# Kubo gap and even–odd effects for electrons on an equally spaced ladder

I want the heat capacity and spin susceptibility of a small metallic object whose electron number $N$ is fixed. The route is to find the level spacing, count the states of $N$ electrons on an equally spaced ladder, and expand the partition function at both ends of the temperature scale.

## 1. Premises and conventions

1. The electrons occupy orbital levels $\varepsilon_j=j\delta$, $j=0,1,2,\dots$, with energies counted from the lowest level. Each level holds one spin-up and one spin-down electron.
2. The interaction enters through an energy $W(N)$ that depends on $N$ alone.
3. $N$ is fixed and the object is in equilibrium at temperature $T$, so the ensemble is canonical.
4. The Fermi sea is deep: I take $N\to\infty$ at fixed $\delta/kT$ and fixed parity of $N$.
5. A magnetic field $B$ acts on the spins alone. Each electron has a moment $+\mu_B$ (called up) or $-\mu_B$ (down) along the field.

Here $k$ is Boltzmann's constant, and I write
$$x=\frac{\delta}{kT},\qquad q=e^{-x}.$$
The heat capacity $C$ belongs to the whole object, at fixed $N$ and fixed size, hence at fixed $\delta$.

## 2. The Kubo gap

Let $g(E)$ be the number of one-electron states per unit energy, both spins counted. One orbital level supplies two states, so the mean spacing of orbital levels at the Fermi energy is
$$\delta=\frac{2}{g(E_F)}.$$

**Three-dimensional free-electron gas.** The number of states below $E$ grows as $E^{3/2}$ and equals $N$ at $E_F$. Therefore $g(E_F)=3N/(2E_F)$, and
$$\delta=\frac{4E_F}{3N}.$$

**Metallic nanotube segment.** The count $E^{3/2}$ does not apply to a one-dimensional linear band, so I go back to $\delta=2/g$. My model segment of length $L$ has two orbital ladders, one per valley, with linear dispersion of velocity $v$. Standing waves in a segment of length $L$ have wave numbers $\pi/L$ apart, so each ladder has the spacing
$$\hbar v\,\frac{\pi}{L}=\frac{hv}{2L}.$$
With two spins and two ladders, $g=2\cdot2\cdot 2L/(hv)=8L/(hv)$, and
$$\delta=\frac{hv}{4L}.$$

I further assume that the two ladders are displaced by half of their own spacing. The merged ladder is then equally spaced by $\delta$, as premise 1 requires. A shell of four electrons, two from each valley, is thereby split into two shells of two electrons.

## 3. One spin species

Put $M$ electrons of one spin on the ladder, on levels $j_1<j_2<\dots<j_M$. The lowest arrangement is $j_i=i-1$, so I write
$$j_i=(i-1)+\lambda_i,\qquad 0\le\lambda_1\le\lambda_2\le\dots\le\lambda_M .$$
The ordering condition is removed by the increments $d_1=\lambda_1$ and $d_i=\lambda_i-\lambda_{i-1}$ for $i>1$, which are independent non-negative integers. The increment $d_i$ raises $\lambda_i$ and all later ones, that is, $M-i+1$ electrons. The energy is thus
$$\frac{E}{\delta}=\frac{M(M-1)}{2}+\sum_{i=1}^{M}(M-i+1)\,d_i .$$
Each $d_i$ gives a geometric series. With $n=M-i+1$,
$$Z^{(1)}_M=q^{M(M-1)/2}\prod_{n=1}^{M}\frac{1}{1-q^n}.$$

## 4. Both spins at fixed $N$

Let $m=(N_\uparrow-N_\downarrow)/2$, so that $N_{\uparrow,\downarrow}=N/2\pm m$. Since $N_\uparrow$ is an integer, $m$ runs over integers for even $N$ and over half-integers for odd $N$. This is where parity enters.

The lowest energies of the two species add to
$$\frac{N_\uparrow(N_\uparrow-1)}{2}+\frac{N_\downarrow(N_\downarrow-1)}{2}=\frac{N(N-2)}{4}+m^2$$
in units of $\delta$. Summing over the allowed $m$ gives
$$Z_N=e^{-W(N)/kT}\,q^{N(N-2)/4}\sum_{|m|\le N/2}q^{m^2}\prod_{n=1}^{N/2+m}\frac1{1-q^n}\prod_{n=1}^{N/2-m}\frac1{1-q^n}.$$

Now I apply premise 4. At fixed $m$ both products tend to
$$P(q)=\prod_{n=1}^{\infty}\frac{1}{1-q^n}.$$
Every term of the sum is bounded by $q^{m^2}P^2$, and these bounds have a finite sum, so the limit may be taken term by term. The factor multiplying $e^{-W/kT}q^{N(N-2)/4}$ becomes
$$\boxed{\;\mathcal Z=\prod_{n=1}^{\infty}\frac{1}{(1-q^n)^2}\;\Theta,\qquad \Theta=\sum_m q^{m^2}\;}$$
with $m$ integer for even $N$ and half-integer for odd $N$. The prefactor I split off contributes a term linear in $1/T$ to $\ln Z_N$. It shifts the energy by a constant and leaves $C$ unchanged.

**Shell filling at $T=0$.** The smallest $m^2$ is 0 for even $N$ and $1/4$ for odd $N$. The ground-state energy is therefore
$$E_0(N)=W(N)+\delta\left[\frac{N(N-2)}{4}+m_{\min}^2\right].$$
The second difference of $N(N-2)/4$ is $1/2$. That of $m_{\min}^2$ is $+1/2$ at even $N$ and $-1/2$ at odd $N$. Hence
$$E_0(N+1)-2E_0(N)+E_0(N-1)=\Delta^2W+\begin{cases}\delta & N\text{ even}\\ 0 & N\text{ odd}\end{cases}$$
where $\Delta^2W=W(N+1)-2W(N)+W(N-1)$. The Kubo gap appears in the addition energy each time a level has been filled.

## 5. Heat capacity and susceptibility from $\mathcal Z$

From $U=-\partial\ln Z_N/\partial(1/kT)$ and $C=\partial U/\partial T$ at fixed $\delta$,
$$\frac{C}{k}=x^2\,\frac{\partial^2\ln\mathcal Z}{\partial x^2}.$$
Differentiating the product and the sum separately gives
$$\frac Ck=x^2\left[2\sum_{n=1}^\infty\frac{n^2q^n}{(1-q^n)^2}+\langle m^4\rangle-\langle m^2\rangle^2\right],\qquad \langle m^p\rangle=\frac{\sum_m m^p q^{m^2}}{\sum_m q^{m^2}} .$$

In a field the moment is $2\mu_B m$ and the energy gains $-2\mu_BBm$. The sum over $m$ acquires the factor $e^{2\mu_BBm/kT}$, while the products stay as they are. I define $\chi$ as the derivative of the mean moment of the object with respect to $B$, at $B=0$. Since $\langle m\rangle=0$ there by the symmetry $m\to-m$,
$$\chi=\frac{4\mu_B^2}{kT}\langle m^2\rangle,\qquad \langle m^2\rangle=-\frac{\partial\ln\Theta}{\partial x}.$$

## 6. Low temperature: $kT\ll\delta$

Here $q$ is small and I expand in it. The product gives $P^2=1+2q+O(q^2)$.

**Even $N$.** The terms $m=0,\pm1$ give $\Theta=1+2q+O(q^4)$. Thus $\ln\mathcal Z=4q+O(q^2)$, and with $\partial^2q/\partial x^2=q$,
$$C\simeq4k\left(\frac{\delta}{kT}\right)^2e^{-\delta/kT}.$$
The same sum gives $\langle m^2\rangle\simeq2q$, so
$$\chi\simeq\frac{8\mu_B^2}{kT}\,e^{-\delta/kT}.$$
The susceptibility is activated, with the Kubo gap as activation energy.

**Odd $N$.** The terms $m=\pm\tfrac12$ give $\Theta=2q^{1/4}[1+O(q^2)]$. Thus $\ln\mathcal Z=\ln2-x/4+2q+O(q^2)$. The first two terms drop out of the second derivative, leaving
$$C\simeq2k\left(\frac{\delta}{kT}\right)^2e^{-\delta/kT}.$$
Now $\langle m^2\rangle\to\tfrac14$, which gives the Curie law of one free spin:
$$\chi\simeq\frac{\mu_B^2}{kT}.$$

The coefficients 4 and 2 can be counted directly. For even $N$, either of two electrons in the top filled level can be lifted into either spin state of the next level, which makes four excited states above one ground state. For odd $N$ there are two ground states. Lifting the unpaired electron gives two excited states. Filling its level from the one below gives two more. The ratio is $4/2=2$.

## 7. High temperature: $kT\gg\delta$

Now $x$ is small and many terms contribute. Poisson summation turns the sums into rapidly converging ones. For $a>0$, real $b$ and $s=0$ or $1$, the Fourier integral of a Gaussian gives
$$\sum_{r=-\infty}^{\infty}(-1)^{sr}e^{-a(r-b)^2}=\sqrt{\frac{\pi}{a}}\sum_{l=-\infty}^{\infty}e^{-\pi^2(2l-s)^2/4a}\,e^{-i\pi(2l-s)b}.$$

**The spin sum.** I set $s=0$ and $a=x$, with $b=0$ for even $N$ and $b=\tfrac12$ for odd $N$. Let $\sigma=+1$ for even and $\sigma=-1$ for odd $N$. Keeping $l=0,\pm1$,
$$\Theta=\sqrt{\frac{\pi}{x}}\left[1+2\sigma e^{-\pi^2/x}+O(e^{-4\pi^2/x})\right].$$

**The product.** Euler's pentagonal number theorem, valid for $|q|<1$, reads
$$\frac1P=\prod_{n=1}^\infty(1-q^n)=\sum_{r=-\infty}^{\infty}(-1)^rq^{r(3r-1)/2}.$$
Completing the square, $r(3r-1)/2=\tfrac32(r-\tfrac16)^2-\tfrac1{24}$. The Poisson formula therefore applies with $s=1$, $a=3x/2$, $b=\tfrac16$. The terms $l=0$ and $l=1$ have $2l-s=\mp1$ and together give $2\cos(\pi/6)=\sqrt3$. The terms with $2l-s=\pm3$ cancel because $\cos(\pi/2)=0$. The next ones, $\pm5$, are smaller than the leading pair by $e^{-4\pi^2/x}$. With $\sqrt{2\pi/3x}\,\sqrt3=\sqrt{2\pi/x}$,
$$\frac1P=\sqrt{\frac{2\pi}{x}}\;e^{x/24-\pi^2/6x}\left[1+O(e^{-4\pi^2/x})\right].$$

**Putting the pieces together.** Since $\ln\mathcal Z=2\ln P+\ln\Theta$,
$$\ln\mathcal Z=\frac{\pi^2}{3x}+\frac12\ln x-\ln(2\sqrt\pi)-\frac{x}{12}+2\sigma e^{-\pi^2/x}+O(e^{-2\pi^2/x}).$$
I differentiate twice and multiply by $x^2$. The first term gives $2\pi^2/3x$, the logarithm gives $-\tfrac12$, and the constant and linear terms give nothing:
$$\boxed{\;C\simeq\gamma T-\frac k2,\qquad \gamma=\frac{2\pi^2k^2}{3\delta}\;}$$
Because $g=2/\delta$, this $\gamma$ equals $\pi^2k^2g/3$, the Sommerfeld coefficient.

The constant $-k/2$ has two parts. The factor $P^2$, which describes fixed $N_\uparrow$ and fixed $N_\downarrow$, contributes $+\ln x$ to $\ln\mathcal Z$ and so $-k$ to $C$. The sum over $m$, which lets spins flip at fixed $N$, contributes $-\tfrac12\ln x$ and gives $+k/2$ back.

The leading parity effect follows from the term with $\sigma$:
$$C_{\rm even}-C_{\rm odd}\simeq4k\left(\frac{\pi^4}{x^2}-\frac{2\pi^2}{x}\right)e^{-\pi^2/x}.$$
It vanishes exponentially as $kT/\delta$ grows.

For the susceptibility, $\ln\Theta\simeq\tfrac12\ln(\pi/x)$ gives $\langle m^2\rangle\simeq1/2x$ and
$$\chi\simeq\frac{2\mu_B^2}{\delta}=\mu_B^2\,g(E_F).$$
This is the Pauli value, equal for both parities up to terms containing $e^{-\pi^2/x}$.

At what temperature does the susceptibility lose its memory of the parity of $N$? The plot shows $\chi$ in units of $\mu_B^2/\delta$ against $kT/\delta$, from the full sums of section 5 at fixed $\delta$. The odd curve falls and the even curve rises towards the Pauli value: at $kT=\delta/2$ they still stand at 2.29 and 1.72, while at $kT=\delta$ they can no longer be told apart by eye.

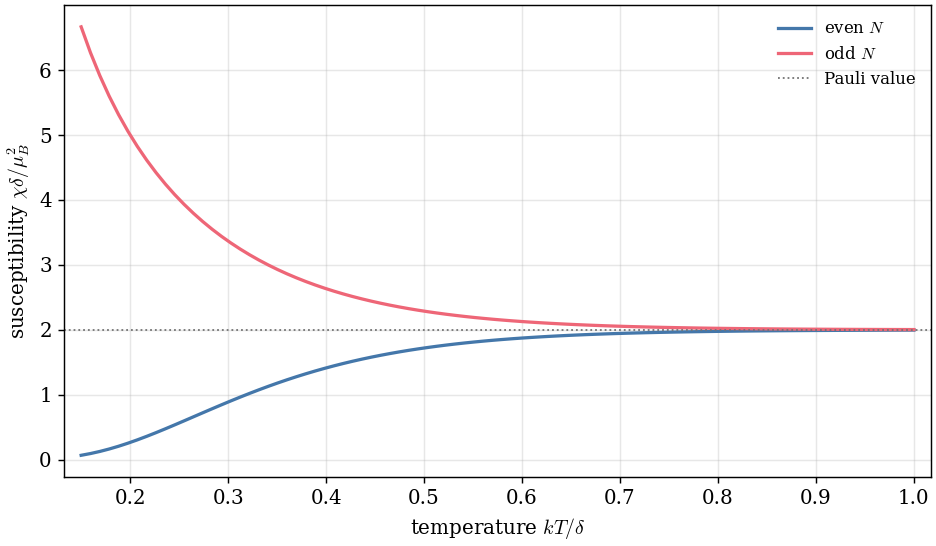

## 8. Numbers for a nanotube segment

I take a model segment of length $L=$ 300 nm with an assumed band velocity $v=$ 8 × 10⁵ m/s and the half-spacing displacement assumed in section 2. Each valley ladder has a spacing of 5.51 meV, and the merged ladder has
$$\delta=\frac{hv}{4L},$$
which is 2.76 meV. I compare 4 K with 30 K, where $x=\delta/kT$ is 8.00 and 1.07. The columns "full" use the sums of section 5, and the columns "limit" use the leading formulas of sections 6 and 7.

| $T$ (K) | parity | $C/k$, full | $C/k$, limit | $kT\chi/\mu_B^2$, full | $kT\chi/\mu_B^2$, limit |
|---|---|---|---|---|---|
| 4 | even | 0.08599 | 0.08596 | 0.002685 | 0.002687 |
| 4 | odd | 0.04310 | 0.04298 | 1.000 | 1 |
| 30 | even | 5.682 | 5.669 | 1.869 | 1.875 |
| 30 | odd | 5.657 | 5.669 | 1.882 | 1.875 |

At 4 K, adding one electron to an even segment changes its heat capacity by a factor of 0.501 and replaces an activated spin response by that of a free spin. At 30 K the heat capacities of the two parities differ by 0.0257 $k$, less than one percent of either. Both then follow $\gamma T-k/2$, with $\gamma T=$ 6.17 $k$ for this model segment.